# The SOAP kernel as a dot product of power spectra

## 1. Premises and conventions

The smooth overlap of atomic positions (SOAP) compares two atomic environments $A$ and $B$. Their neighbour densities are overlapped, and a power of the overlap is integrated over all relative orientations.

**P1. Density.** An environment is a real, nonzero, square-integrable function $\rho(\mathbf r)$, with the central atom at the origin. The inner product is $\langle f|h\rangle=\int f^*h\,d^3r$, and $\lVert f\rVert^2=\langle f|f\rangle$.

**P2. Rotations.** A rotation $R\in SO(3)$ acts on functions as $(\hat R\rho)(\mathbf r)=\rho(R^{-1}\mathbf r)$. It preserves volume, so $\hat R$ is unitary.

**P3. Measure.** In Euler angles, $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$ with $0\le\alpha,\gamma<2\pi$ and $0\le\beta\le\pi$. We use the Haar measure

$$dR=\sin\beta\,d\alpha\,d\beta\,d\gamma,\qquad \int dR=8\pi^2 .$$

It is unchanged under $R\to QR$ for any fixed rotation $Q$.

**P4. Basis.** The basis functions are $\chi_{nlm}(\mathbf r)=\phi_{nl}(r)\,Y_{lm}(\hat{\mathbf r})$. The spherical harmonics are orthonormal on the unit sphere and obey $Y_{lm}^*=(-1)^mY_{l,-m}$. For each $l$ the radial functions $\phi_{nl}$, with $n=0,1,\dots$, are real, complete and orthonormal with weight $r^2\,dr$. Hence

$$\rho=\sum_{nlm}c_{nlm}\,\chi_{nlm},\qquad c_{nlm}=\langle\chi_{nlm}|\rho\rangle . \tag{1}$$

**Definition.** The overlap and the two kernels are

$$S(R)=\langle\rho^A|\hat R\rho^B\rangle,\qquad K_1(A,B)=\int S(R)\,dR,\qquad K_2(A,B)=\int |S(R)|^2\,dR . \tag{2}$$

In Sections 2 to 5 the sum (1) is taken to be finite, with $n\le N$, $l\le L$ and all $m$, so that sums and integrals commute. Section 6 removes this restriction.

## 2. The overlap in the basis

A rotation leaves $r$ unchanged and mixes the $2l+1$ harmonics of one degree among themselves. This defines the Wigner matrices:

$$\hat R\,\chi_{nlm'}=\sum_{m}\chi_{nlm}\,D^l_{mm'}(R). \tag{3}$$

The matrices $D^l$ are unitary, independent of $n$, and obey $D^l(QR)=D^l(Q)D^l(R)$. They are the irreducible representations of $SO(3)$, inequivalent for different $l$. For $l=0$ the harmonic is constant, so $D^0=1$.

Apply (3) to (1). The rotated density has the coefficients

$$(\hat R\rho)_{nlm}=\sum_{m'}D^l_{mm'}(R)\,c_{nlm'} . \tag{4}$$

The basis is orthonormal, so an inner product of functions is the inner product of their coefficients:

$$S(R)=\sum_{nl}\sum_{mm'}c^{A*}_{nlm}\,D^l_{mm'}(R)\,c^B_{nlm'} . \tag{5}$$

All dependence on $R$ now sits in the Wigner matrices. $K_1$ needs the group integral of one matrix element, and $K_2$ that of a product of two.

## 3. Orthogonality of the Wigner matrices

Take any matrix $X$ with $2l+1$ rows and $2l'+1$ columns, and form

$$M=\int D^l(R)\,X\,D^{l'}(R)^\dagger\,dR .$$

Multiply from the left by $D^l(Q)$ and use $QR$ as the integration variable, which P3 allows:

$$D^l(Q)\,M=\int D^l(R)\,X\,D^{l'}(Q^{-1}R)^\dagger\,dR=M\,D^{l'}(Q).$$

This holds for every $Q$, so Schur's lemma applies.

- For $l\ne l'$ the representations are irreducible and inequivalent, and $M=0$.
- For $l=l'$, $M$ is a multiple $\lambda$ of the unit matrix. Unitarity gives $\operatorname{tr}(D^lXD^{l\dagger})=\operatorname{tr}X$, so the trace of $M$ is $(2l+1)\lambda=8\pi^2\operatorname{tr}X$.

Choose $X$ with a 1 at position $(m',\mu')$ and zeros elsewhere. For $l=l'$ its trace is $\delta_{m'\mu'}$. The element $(m,\mu)$ of $M$ then reads

$$\int D^l_{mm'}(R)\,D^{l'}_{\mu\mu'}(R)^*\,dR=\frac{8\pi^2}{2l+1}\,\delta_{ll'}\,\delta_{m\mu}\,\delta_{m'\mu'} . \tag{6}$$

The prefactor is the group volume divided by the dimension of the representation.

## 4. First power: angular information is lost

Put $l'=0$ in (6). Since $D^0=1$,

$$\int D^l_{mm'}(R)\,dR=8\pi^2\,\delta_{l0}\,\delta_{m0}\,\delta_{m'0}.$$

Integrating (5) term by term therefore removes every $l>0$:

$$K_1(A,B)=8\pi^2\sum_n c^{A*}_{n00}\,c^B_{n00}=8\pi^2\,\langle\bar\rho^A|\bar\rho^B\rangle . \tag{7}$$

Here $\bar\rho=\sum_n c_{n00}\chi_{n00}$ is the spherical average of $\rho$, because harmonics with $l>0$ average to zero over the sphere. Thus $K_1$ cannot separate two environments that have the same spherical average.

## 5. Second power: the power spectrum

Write $|S|^2=S^*S$. Use (5) with indices $n,l,m,m'$ in $S^*$ and independent indices $n',l',\mu,\mu'$ in $S$:

$$|S|^2=\sum_{nlmm'}\;\sum_{n'l'\mu\mu'}c^A_{nlm}\,c^{B*}_{nlm'}\,c^{A*}_{n'l'\mu}\,c^B_{n'l'\mu'}\;D^{l*}_{mm'}\,D^{l'}_{\mu\mu'} .$$

Integrate with the complex conjugate of (6), whose right side is real. The Kronecker deltas set $l'=l$, $\mu=m$ and $\mu'=m'$. None of them involves the radial indices, so $n$ and $n'$ stay independent:

$$K_2=\sum_{nn'l}\frac{8\pi^2}{2l+1}\left(\sum_m c^A_{nlm}\,c^{A*}_{n'lm}\right)\left(\sum_{m'}c^{B*}_{nlm'}\,c^B_{n'lm'}\right).$$

The first bracket depends on $A$ alone and the second on $B$ alone. Give each the square root of the prefactor, and define the **power spectrum**

$$p_{nn'l}=\pi\sqrt{\frac{8}{2l+1}}\;\sum_{m=-l}^{l}c^*_{nlm}\,c_{n'lm} . \tag{8}$$

The first bracket becomes $p^{A*}_{nn'l}$ and the second $p^B_{nn'l}$. The result is

$$\boxed{\;K_2(A,B)=\int\left|\langle\rho^A|\hat R\rho^B\rangle\right|^2dR=\sum_{nn'l}p^{A*}_{nn'l}\,p^B_{nn'l}\equiv\mathbf p^A\cdot\mathbf p^B\;} \tag{9}$$

The sum runs over all ordered pairs $(n,n')$. The integral over relative orientations has become a dot product of two vectors, each computed from one environment.

## 6. Passage to the complete basis

Let $\rho$ be any density allowed by P1, and let $\tilde\rho$ be its projection onto $n\le N$, $l\le L$. Write $\tilde S$ for the overlap of the projections. Unitarity of $\hat R$, the Cauchy–Schwarz inequality and $\lVert\tilde\rho\rVert\le\lVert\rho\rVert$ give

$$|S(R)-\tilde S(R)|\le\lVert\rho^A-\tilde\rho^A\rVert\,\lVert\rho^B\rVert+\lVert\rho^A\rVert\,\lVert\rho^B-\tilde\rho^B\rVert .$$

The bound does not depend on $R$, and by completeness it tends to zero as $N,L\to\infty$. So $\tilde S\to S$ uniformly. The overlaps are bounded and the group volume is finite, so both integrals in (2) converge to their untruncated values.

On the other side of (9), projection keeps the components $p_{nn'l}$ with $n,n'\le N$ and $l\le L$ and sets the rest to zero. Apply (9) to $\tilde\rho$ with itself and use $|\tilde S|\le\lVert\rho\rVert^2$:

$$\sum_{n,n'\le N}\;\sum_{l\le L}|p_{nn'l}|^2\le8\pi^2\lVert\rho\rVert^4 .$$

Hence $\mathbf p$ is square-summable, and the infinite dot product converges absolutely. Equations (7) and (9) hold for all densities under P1 to P4. With a truncated basis they give the kernels of the projected densities.

## 7. Consequences

**Real and symmetric.** A real density has $c^*_{nlm}=(-1)^mc_{nl,-m}$, by P4. Insert this in the conjugate of (8) and rename $-m$ as $m$: the result is $p^*_{nn'l}=p_{nn'l}$. Conjugating (8) directly gives $p^*_{nn'l}=p_{n'nl}$. So each block of fixed $l$ is a real symmetric matrix, and the star in (9) may be dropped.

**Invariance.** The sum over $m$ in (8) is an inner product of two vectors of length $2l+1$. It is unchanged when both are multiplied by the same unitary matrix. By (4), $\mathbf p$ is therefore invariant under rotations. Inversion multiplies $c_{nlm}$ by $(-1)^l$, so $\mathbf p$ is also invariant under inversion, and hence under reflections.

**Positive semidefinite.** For any environments $A_s$ and real weights $\xi_s$,

$$\sum_{ss'}\xi_s\,\xi_{s'}\,K_2(A_s,A_{s'})=\Big\lVert\sum_s\xi_s\,\mathbf p^{A_s}\Big\rVert^2\ge0 .$$

**Normalisation.** For $\nu=1,2$ and nonzero self-kernels, define

$$\bar K_\nu(A,B)=\frac{K_\nu(A,B)}{\sqrt{K_\nu(A,A)\,K_\nu(B,B)}} . \tag{10}$$

The group volume cancels in this ratio. $\bar K_2$ is the cosine of the angle between $\mathbf p^A$ and $\mathbf p^B$, so it is at most 1. It is non-negative because the integrand of $K_2$ is. It equals 1 if and only if the two power spectra are proportional.

**Loss of handedness.** A chiral environment and its mirror image have the same $\mathbf p$. Therefore $\bar K_2=1$ does not imply that a rotation carries one environment into the other.

## 8. Gaussian neighbour densities

**P5. Model density.** Each neighbour $j$, at position $\mathbf r_j$, contributes one Gaussian of width $\sigma$. Its weight is 1 whatever the element, and the central atom is omitted:

$$\rho(\mathbf r)=\sum_j g(\mathbf r-\mathbf r_j),\qquad g(\mathbf r)=(\pi\sigma^2)^{-3/4}\,e^{-r^2/2\sigma^2} .$$

Completing the square in the exponent gives the overlap of two such Gaussians:

$$\int g(\mathbf r-\mathbf a)\,g(\mathbf r-\mathbf b)\,d^3r=e^{-|\mathbf a-\mathbf b|^2/4\sigma^2} . \tag{11}$$

**Angular part.** Let $\omega$ be the angle between $\mathbf r$ and $\mathbf a$. We use the Legendre expansion of the exponential and the addition theorem:

$$e^{z\cos\omega}=\sum_l(2l+1)\,i_l(z)\,P_l(\cos\omega),\qquad \sum_mY_{lm}(\hat{\mathbf r})\,Y^*_{lm}(\hat{\mathbf a})=\frac{2l+1}{4\pi}\,P_l(\cos\omega).$$

The modified spherical Bessel functions are

$$i_l(z)=\frac{\sqrt\pi}{2}\sum_{n=0}^\infty\frac{(z/2)^{2n+l}}{n!\,\Gamma(n+l+\tfrac32)},\qquad i_0(z)=\frac{\sinh z}{z} . \tag{12}$$

The cross term in the exponent of $g(\mathbf r-\mathbf a)$ has $z=ra/\sigma^2$. Therefore

$$g(\mathbf r-\mathbf a)=\sqrt{4\pi}\sum_{lm}f_l(r;a)\,Y_{lm}(\hat{\mathbf r})\,Y^*_{lm}(\hat{\mathbf a}),$$

$$f_l(r;a)=\sqrt{4\pi}\,(\pi\sigma^2)^{-3/4}\,e^{-(r^2+a^2)/2\sigma^2}\,i_l(ra/\sigma^2).$$

**Radial part.** Choose the radial functions of the isotropic harmonic oscillator, which satisfy P4. With $t=r^2/\sigma^2$ and the associated Laguerre polynomials $L_n^{l+1/2}$, they are

$$\phi_{nl}(r)=\sqrt{\frac{2\,n!}{\sigma^3\,\Gamma(n+l+\tfrac32)}}\;t^{l/2}\,L_n^{l+1/2}(t)\,e^{-t/2} .$$

Put $w=a^2/4\sigma^2$, so that $ra/\sigma^2=2\sqrt{tw}$ and the exponential in $f_l$ is $e^{-t/2-2w}$. The Bessel-type generating function of the Laguerre polynomials reads

$$i_l(2\sqrt{tw})=\frac{\sqrt\pi}{2}\,(tw)^{l/2}\,e^{w}\sum_n\frac{(-w)^n\,L_n^{l+1/2}(t)}{\Gamma(n+l+\tfrac32)} .$$

Inserting it turns $f_l$ into the series $\sum_n v_{nl}(a)\,\phi_{nl}(r)$, with

$$v_{nl}(a)=(-1)^n\sqrt{\frac{\sqrt\pi}{2\,n!\,\Gamma(n+l+\tfrac32)}}\;w^{\,n+l/2}\,e^{-w} . \tag{13}$$

**Coefficients and spectrum.** Summing over neighbours gives

$$c_{nlm}=\sqrt{4\pi}\sum_j v_{nl}(r_j)\,Y^*_{lm}(\hat{\mathbf r}_j).$$

Insert this in (8) and do the sum over $m$ with the addition theorem:

$$p_{nn'l}=\pi\sqrt{8(2l+1)}\;\sum_{jk}v_{nl}(r_j)\,v_{n'l}(r_k)\,P_l(\cos\theta_{jk}). \tag{14}$$

Here $\theta_{jk}$ is the angle between neighbours $j$ and $k$ at the central atom. The spectrum is thus a sum over pairs of neighbours, each term fixed by two distances and one angle. It does not depend on how the neighbours are numbered.

## 9. Two neighbours at equal distance

Let $A$ have two neighbours at distance $a$ with bond angle $\theta_A$. Let $B$ have two at distance $b$ with bond angle $\theta_B$. In (14) the two terms with $j=k$ each have $P_l(1)=1$, and the two with $j\ne k$ each have $P_l(\cos\theta_A)$:

$$p^A_{nn'l}=\pi\sqrt{8(2l+1)}\;v_{nl}(a)\,v_{n'l}(a)\,G_l(\theta_A),\qquad G_l(\theta)=2\,[1+P_l(\cos\theta)] . \tag{15}$$

The sums over $n$ and $n'$ in (9) now separate into two equal factors. Comparing (13) with the series (12) gives each factor:

$$\sum_n v_{nl}(a)\,v_{nl}(b)=E\,i_l(x),\qquad E=e^{-(a^2+b^2)/4\sigma^2},\qquad x=\frac{ab}{2\sigma^2} .$$

With $c^A_{n00}=2v_{n0}(a)$, and likewise for $B$, equations (7) and (9) become

$$K_1=32\pi^2E\,i_0(x),\qquad K_2=8\pi^2E^2\sum_l(2l+1)\,i_l(x)^2\,G_l(\theta_A)\,G_l(\theta_B). \tag{16}$$

The bond angles are absent from $K_1$ and enter $K_2$ through $l\ge1$. Both $G_l$ and $v_{nl}(a)\,v_{nl}(b)$ are non-negative, so truncating the basis cannot increase $K_2$ here.

For a linear environment, $\theta_B=\pi$ and $P_l(-1)=(-1)^l$. Then $G_l=4$ for even $l$ and $G_l=0$ for odd $l$. The odd blocks of its power spectrum vanish.

**Direct integration for linear $B$.** This case can be integrated without any basis. Put the neighbours of $B$ at $\pm b\hat{\mathbf z}$. The rotation takes them to $\pm b\mathbf e$, where the unit vector $\mathbf e$ has polar angles $(\beta,\alpha)$. Let $\hat{\mathbf a}_1$ and $\hat{\mathbf a}_2$ be the bond directions of $A$. By (11),

$$S=2E\sum_{j=1}^2\cosh(x\,\hat{\mathbf a}_j\cdot\mathbf e).$$

Square this and use the product formula for hyperbolic cosines:

$$S^2=2E^2\sum_{jk}\Big\{\cosh\big[x\,(\hat{\mathbf a}_j+\hat{\mathbf a}_k)\cdot\mathbf e\big]+\cosh\big[x\,(\hat{\mathbf a}_j-\hat{\mathbf a}_k)\cdot\mathbf e\big]\Big\}.$$

Nothing depends on $\gamma$, which contributes $2\pi$. For any fixed vector $\mathbf q$, the integral of $\cosh(\mathbf q\cdot\mathbf e)$ over directions is $4\pi\,i_0(q)$. The lengths $|\hat{\mathbf a}_j\pm\hat{\mathbf a}_k|$ are 2 and 0 for $j=k$. For $j\ne k$ they are $2\cos(\theta_A/2)$ and $2\sin(\theta_A/2)$. Each case occurs twice, so

$$K_2=32\pi^2E^2\left[1+i_0(2x)+i_0\!\left(2x\cos\frac{\theta_A}{2}\right)+i_0\!\left(2x\sin\frac{\theta_A}{2}\right)\right]. \tag{17}$$

## 10. Numerical illustration: bent H₂O against linear CO₂

Both molecules are represented by model geometries under P5, which ignores the identity of the neighbours. All parameters are assumed round values, and the results belong to this model.

- $A$ is H₂O about its O atom, with $a$ = 1.0 Å and $\theta_A$ = 105°.
- $B$ is CO₂ about its C atom, with $b$ = 1.2 Å and $\theta_B=\pi$.
- The Gaussian width is $\sigma$ = 0.5 Å.

These give $x$ = 2.40 and $E$ = 0.0872. Build both power spectra from (13) and (15), with $n,n'\le5$ and $l\le5$. The table lists the contribution of each $l$ to the three dot products, all dimensionless.

| $l$ | $\mathbf p^A\cdot\mathbf p^A$ | $\mathbf p^B\cdot\mathbf p^B$ | $\mathbf p^A\cdot\mathbf p^B$ |
|---|---|---|---|
| 0 | 76.0910 | 37.8362 | 49.7856 |
| 1 | 9.0511 | 0 | 0 |
| 2 | 1.2911 | 18.5863 | 4.6745 |
| 3 | 0.6574 | 0 | 0 |
| 4 | 0.0279 | 0.3954 | 0.1017 |
| 5 | 0.0004 | 0 | 0 |
| Sum | 87.1189 | 56.8180 | 54.5618 |

The direct integral (17) gives $K_2(A,B)$ = 54.5622. The truncated dot product lies below it by a fraction 8.4 × 10⁻⁶.

Normalising by (10), with $K_1$ from (16) and $K_2$ from the table, gives $\bar K_1$ = 0.963 and $\bar K_2$ = 0.776. The two spectra are distributed differently over $l$. Odd $l$ carries 11.1 % of the squared length of the bent spectrum and none of the linear one. The block $l=2$ carries 1.48 % for the bent environment and 32.7 % for the linear one.

To isolate the effect of the angle, set $b=a$ and keep both bond angles. The two spherical averages then coincide, and $\bar K_1=1$. Equations (16) and (17) give $\bar K_2$ = 0.906. At equal bond lengths the first-power kernel treats the bent and linear environments as identical, while the dot product of power spectra separates them.

Normalising by (10) at each bond angle $\theta_A$, with $K_1$ from (16) and $K_2$ from the truncated spectra, extends this comparison with a linear $B$ to the curves shown, for $b=a$ and for $b$ = 1.2 Å at fixed $a$ = 1.0 Å and $\sigma$ = 0.5 Å. $\bar K_1$ is flat and registers only the difference in bond length. $\bar K_2$ rises as $A$ straightens, and reaches 1 only when $\theta_A=\pi$ and the bond lengths agree.

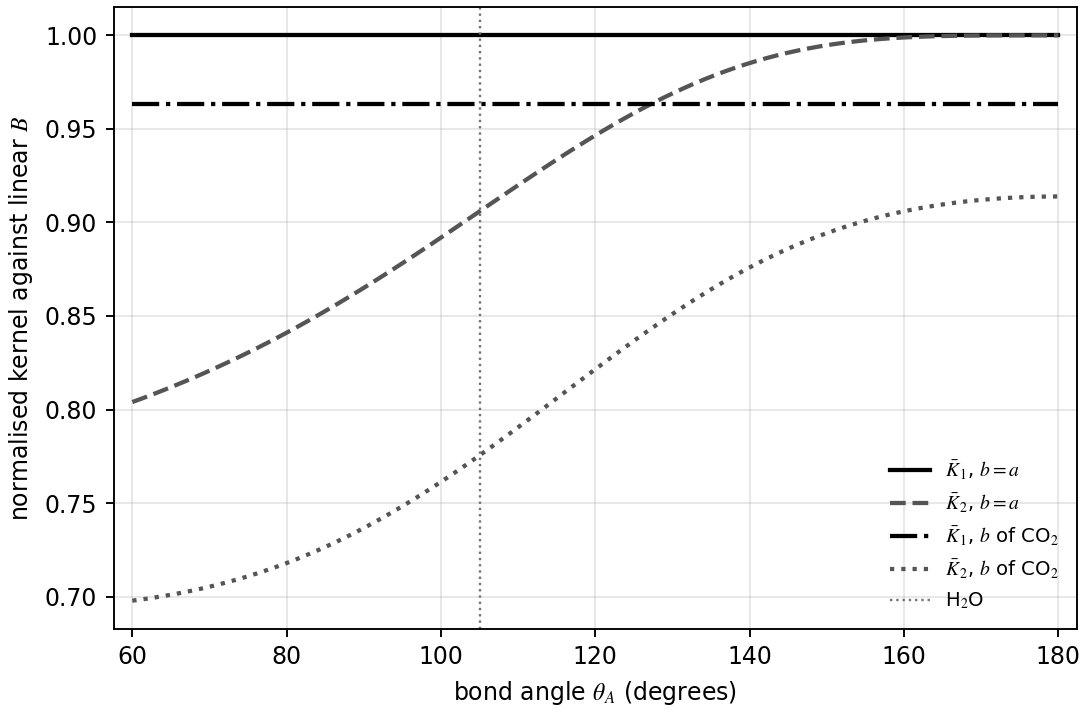

